# Reading the lower-line intensity of Ca²⁺ from amplitudes

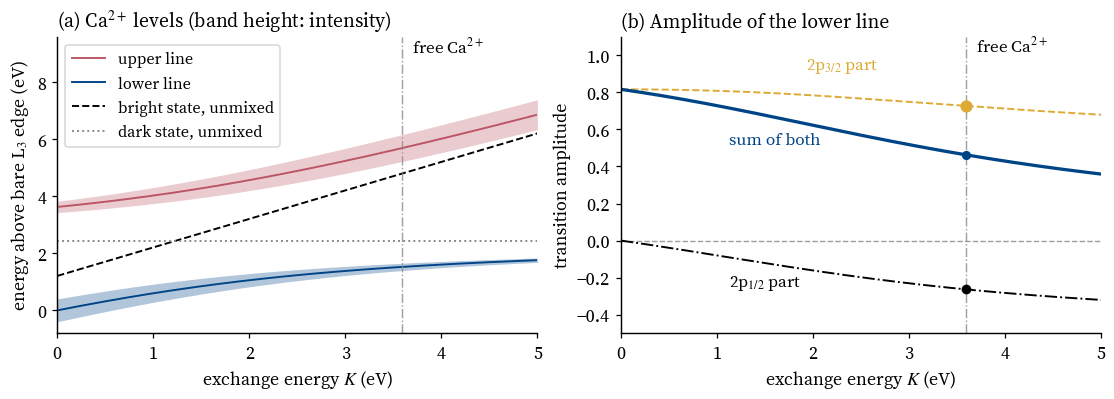

**Q:** How do I decide from panel (b) whether the lower line is weak because the hole changes character or because amplitudes cancel?

**A:** Follow one free Ca²⁺ ion as a photon lifts a 2p electron into the empty 3d shell, leaving the ion in the lower-line state.

1. **Start without exchange.** At $K=0$ only the 2p₃/₂ route is open. Its amplitude is 0.82, so the line takes $0.82^2\approx0.67$ of the total intensity.
2. **Check the hole.** Move to the yellow marker, at 0.73. The hole's 2p₃/₂ weight is $(0.73/0.82)^2\approx0.79$, so its character has changed only modestly. This route alone would give $0.73^2\approx0.53$.
3. **Add the second route.** Read the black marker with its sign, add it to 0.73, and check your sum against the blue marker. Now square it: only about a fifth of the intensity remains.

The larger drop comes in step 3, so cancellation decides. The ion is still mostly a 2p₃/₂-hole state, yet it is hard to reach with light.

Use this for the mechanism, not for fitting a spectrum: the model has only 2p spin–orbit coupling and exchange. Including the quadrupole electron–hole attraction raises the lower share to about a third.